\section*{Question}

I am simulating a deep silicon etch with a level-set function on a square grid of spacing 50 nm. The etch rate along the surface normal is a prescribed function $R(q)$ of the angle $q$ between that normal and the wafer normal. I advance the front with the explicit first-order Lax--Friedrichs scheme. Which time step makes the scheme monotone, and may I take the dissipation coefficients from the largest components of $R$ itself, or does the slope $R'(q)$ enter?

\section*{Answer}

The slope enters. Let $A_x$ and $A_z$ bound the absolute components of the characteristic velocity, which contains both $R$ and $R'$. With these numbers as dissipation coefficients, the scheme is monotone if and only if
\begin{equation}
\Delta t\left(\frac{A_x}{\Delta x}+\frac{A_z}{\Delta z}\right)\le 1 .
\label{eq:cfl}
\end{equation}

\subsection*{Premises and conventions}

The profile is two-dimensional, with $x$ lateral and $z$ pointing down into the silicon. The gas is where $\phi<0$ and the silicon is where $\phi>0$. The unit normal $\nabla\phi/|\nabla\phi|=(\sin q,\cos q)$ therefore points into the silicon, and $q=0$ on a flat trench floor.

The rate $R(q)\ge 0$ is $2\pi$-periodic and continuously differentiable, and it does not depend on position or on the rest of the profile. The grid is taken as infinite, so that no boundary formula enters.

A point that stays on the front has $\phi=0$ at all times. Its velocity along the normal is $R$, so $\phi_t+R|\nabla\phi|=0$. With $p=\phi_x$, $s=\phi_z$ and $g=\sqrt{p^2+s^2}$ this reads
\begin{equation}
\phi_t+H(\phi_x,\phi_z)=0,\qquad H(p,s)=g\,R(q),\qquad p=g\sin q,\quad s=g\cos q ,
\label{eq:hj}
\end{equation}
with $H(0,0)=0$. Since $R$ is bounded, $H$ is continuous at the origin too.

\subsection*{Step 1: the characteristic velocity}

The characteristics of \eqref{eq:hj} move with $V=(\partial H/\partial p,\ \partial H/\partial s)$. From the polar form of the gradient,
\begin{equation}
\frac{\partial g}{\partial p}=\sin q,\quad
\frac{\partial g}{\partial s}=\cos q,\quad
\frac{\partial q}{\partial p}=\frac{\cos q}{g},\quad
\frac{\partial q}{\partial s}=-\frac{\sin q}{g}.
\end{equation}
The product rule applied to $gR(q)$ gives
\begin{equation}
V_x=R\sin q+R'\cos q,\qquad V_z=R\cos q-R'\sin q .
\label{eq:V}
\end{equation}
The factor $g$ has cancelled, so $V$ depends on the direction of the gradient and not on its length. Choose constants with
\begin{equation}
A_x\ge\max_q|V_x|,\qquad A_z\ge\max_q|V_z| .
\label{eq:A}
\end{equation}

These bounds limit finite changes of $H$ as well. At fixed $s$, the function $p\mapsto H(p,s)$ is continuous, and its derivative is $V_x$ except possibly at the origin. Integrating the derivative on either side of that point gives
\begin{equation}
|H(p+\delta,s)-H(p,s)|\le A_x|\delta| ,
\label{eq:lip}
\end{equation}
and likewise $|H(p,s+\delta)-H(p,s)|\le A_z|\delta|$. The proof below thus covers grid points where the discrete gradient vanishes.

\subsection*{Step 2: the scheme}

Let $i$ count columns and $j$ count rows, with $j$ increasing downwards. The central differences are
\begin{equation}
\bar p=\frac{\phi_{i+1,j}-\phi_{i-1,j}}{2\Delta x},\qquad
\bar s=\frac{\phi_{i,j+1}-\phi_{i,j-1}}{2\Delta z}.
\end{equation}
The update, with all values on the right taken at the old time, is
\begin{equation}
\begin{aligned}
\phi^{\rm new}_{i,j}=\phi_{i,j}-\Delta t\Big[H(\bar p,\bar s)
&-\frac{A_x}{2\Delta x}(\phi_{i+1,j}-2\phi_{i,j}+\phi_{i-1,j})\\
&-\frac{A_z}{2\Delta z}(\phi_{i,j+1}-2\phi_{i,j}+\phi_{i,j-1})\Big].
\end{aligned}
\label{eq:lf}
\end{equation}
Monotone means that raising any old value never lowers a new value.

\subsection*{Step 3: the monotonicity condition}

\textbf{Centre value.} The central differences do not contain $\phi_{i,j}$, so it enters \eqref{eq:lf} linearly, with weight
\begin{equation}
w_0=1-\Delta t\left(\frac{A_x}{\Delta x}+\frac{A_z}{\Delta z}\right).
\label{eq:w0}
\end{equation}
This weight is non-negative exactly when \eqref{eq:cfl} holds.

\textbf{Neighbour values.} Raise $\phi_{i+1,j}$ by $\delta>0$. Then $\bar p$ grows by $\delta/(2\Delta x)$, and by \eqref{eq:lip} the new value changes by
\begin{equation}
\frac{\Delta t\,A_x}{2\Delta x}\,\delta-\Delta t\left[H\!\left(\bar p+\frac{\delta}{2\Delta x},\bar s\right)-H(\bar p,\bar s)\right]\ge 0 .
\end{equation}
For $\phi_{i-1,j}$ the shift of $\bar p$ has the opposite sign, and the same bound applies. The two vertical neighbours follow with $A_z$. Where the gradient is non-zero, the four weights are the derivatives
\begin{equation}
\frac{\partial\phi^{\rm new}_{i,j}}{\partial\phi_{i\pm1,j}}=\frac{\Delta t}{2\Delta x}(A_x\mp V_x),\qquad
\frac{\partial\phi^{\rm new}_{i,j}}{\partial\phi_{i,j\pm1}}=\frac{\Delta t}{2\Delta z}(A_z\mp V_z).
\label{eq:w}
\end{equation}

Any ordered change of the five old values can be made one value at a time, and no step lowers the result. Hence \eqref{eq:A} and \eqref{eq:cfl} together are sufficient.

\textbf{Both are needed.} If \eqref{eq:cfl} fails, $w_0<0$ and raising the centre value lowers the new one. If $|V_x|>A_x$ or $|V_z|>A_z$ at some angle, take linear grid data with that gradient direction: one weight in \eqref{eq:w} is negative, and a small rise of that neighbour lowers the new value. A shorter time step does not change the sign of that weight.

\subsection*{Step 4: what monotonicity secures}

If $\phi\le\psi$ at all grid points at the start, the order survives every step. The gas region of $\psi$ then stays inside that of $\phi$, so nested profiles stay nested.

The scheme also commutes with adding a constant, because $H$ and the dissipation contain differences. Let $m=\max|\phi-\psi|$ be finite. From $\psi-m\le\phi\le\psi+m$ it follows that $\psi^{\rm new}-m\le\phi^{\rm new}\le\psi^{\rm new}+m$, so the largest difference between two solutions cannot grow. If $\psi$ is $\phi$ shifted by one cell, this says that the largest one-sided slope along each axis cannot grow.

\subsection*{Step 5: the dissipation that comes with it}

Insert a smooth solution of \eqref{eq:hj} with non-zero gradient into the scheme. The time difference contributes $\tfrac12\Delta t\,\phi_{tt}$ to first order, the central differences contribute second-order errors, and the added terms contribute $-\tfrac12A_x\Delta x\,\phi_{xx}-\tfrac12A_z\Delta z\,\phi_{zz}$. Differentiating \eqref{eq:hj} in time gives $\phi_{tt}=-V\cdot\nabla\phi_t=V\cdot\nabla H=\sum_{ab}V_aV_b\,\partial_a\partial_b\phi$. To first order the scheme therefore solves
\begin{equation}
\phi_t+H=\sum_{ab}M_{ab}\,\partial_a\partial_b\phi,\qquad
M=\frac12\begin{pmatrix}A_x\Delta x-\Delta t V_x^2&-\Delta t V_xV_z\\-\Delta t V_xV_z&A_z\Delta z-\Delta t V_z^2\end{pmatrix}.
\label{eq:M}
\end{equation}
By the Cauchy--Schwarz inequality, for any vector $\xi$,
\begin{equation}
\begin{aligned}
\Delta t\,(V\cdot\xi)^2
&\le\Delta t\left(\frac{V_x^2}{A_x\Delta x}+\frac{V_z^2}{A_z\Delta z}\right)(A_x\Delta x\,\xi_x^2+A_z\Delta z\,\xi_z^2)\\
&\le A_x\Delta x\,\xi_x^2+A_z\Delta z\,\xi_z^2 ,
\end{aligned}
\end{equation}
where the last step uses \eqref{eq:A} and \eqref{eq:cfl}. So $M$ has no negative eigenvalue, and the leading error smooths the profile. Taking equality in \eqref{eq:A} gives the smallest admissible coefficients and the longest monotone time step.

\subsection*{Numerical illustration: a model deep silicon etch}

Take $\Delta x=\Delta z=$ 50 nm and the model rate
\begin{equation}
R(q)=\begin{cases}R_c+R_i\cos^2q,&|q|\le\pi/2,\\ R_c,&\pi/2<|q|\le\pi,\end{cases}
\end{equation}
with an assumed directional part $R_i=$ 50 nm/s and an assumed isotropic part $R_c=$ 5 nm/s. The derivative is continuous at $|q|=\pi/2$, where both branches have slope zero.

For $|q|\le\pi/2$, equation \eqref{eq:V} gives
\begin{equation}
V_x=\sin q\,(R_c-R_i\cos^2q),\qquad V_z=\cos q\,\left[R_c+R_i(2-\cos^2q)\right].
\end{equation}
Setting the derivative of $V_z$ with respect to $\cos q$ to zero gives $\cos^2q=(R_c+2R_i)/(3R_i)$. For $V_x$, the derivative with respect to $\sin q$ vanishes at $\sin^2q=(R_i-R_c)/(3R_i)$. The values there are
\begin{equation}
A_x=\frac23(R_i-R_c)\sqrt{\frac{R_i-R_c}{3R_i}},\qquad
A_z=\frac23(R_c+2R_i)\sqrt{\frac{R_c+2R_i}{3R_i}} .
\end{equation}
They are $A_x=$ 16.4 nm/s and $A_z=$ 58.6 nm/s. Both exceed the values at the ends of the interval, which are $R_c$ for $|V_x|$ at $|q|=\pi/2$ and $R_c+R_i$ for $V_z$ at $q=0$. For $|q|>\pi/2$ both components are at most $R_c$ in size. The two numbers are therefore the required maxima, and
\begin{equation}
\Delta t_{\max}=\frac{\Delta x}{A_x+A_z}
\end{equation}
equals 0.667 s.

On a flat floor at depth $z_0$, represented by $\phi=z-z_0$, the second differences vanish and the scheme advances the front at $R(0)=R_c+R_i$. One step of maximal length etches 36.7 nm. A depth of 20000 nm takes 364 s, or at least 546 equal monotone steps.

\textbf{The cost in smoothing.} Put a small bump on one column of the floor, $\phi=z-R(0)t-\eta_i$. At $q=0$ we have $V_x=0$, so to first order in $\eta$ each step keeps the fraction $1-A_x\Delta t/\Delta x$ in its column and sends half of the rest to each side. The variance of the bump's lateral distribution grows by $A_x\Delta x\,\Delta t$ per step, hence by $A_x\Delta x\,t$ in time $t$. At the end of the etch its standard deviation is 547 nm, whatever monotone time step was used.

\textbf{Leaving out $R'$.} The largest components of the normal velocity $R(\sin q,\cos q)$ are
\begin{equation}
B_x=\frac23(R_c+R_i)\sqrt{\frac{R_c+R_i}{3R_i}},\qquad B_z=R_c+R_i ,
\end{equation}
that is, 22.2 nm/s and 55 nm/s. Used in place of $A_x$ and $A_z$, they give a time step of 0.648 s. This is shorter than $\Delta t_{\max}$, yet the scheme is not monotone, because $B_z<A_z$. On a facet with $q=$ 33.2 degrees, the weight of the neighbour below, $\Delta t(B_z-V_z)/(2\Delta z)$, is −0.0231. In this model the slope $R'$ is thus needed for the dissipation coefficient $A_z$, and a cautious time step does not replace it.

The plot below compares the vertical characteristic velocity $V_z$ with the vertical component $R\cos q$ of the normal velocity, for $R_i=$ 50 nm/s and $R_c=$ 5 nm/s. The normal component is largest on the flat floor, where it equals $B_z$, whereas $V_z$ first rises with the angle and reaches its maximum $A_z$ on a tilted facet. It lies above $B_z$ at all angles between zero and 48.6 degrees, and on all these facets the dissipation coefficient $B_z$ is too small.

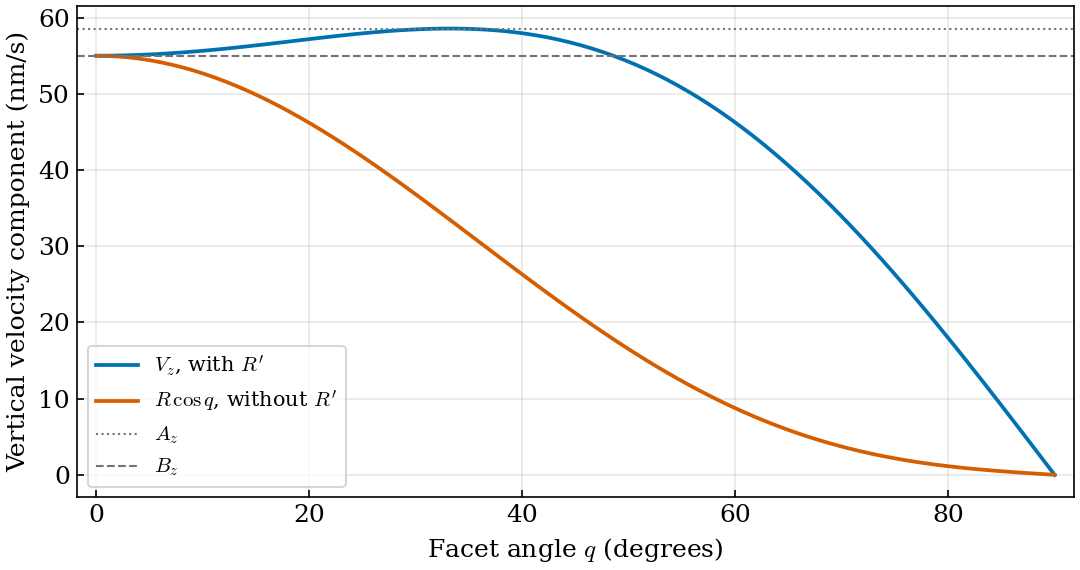

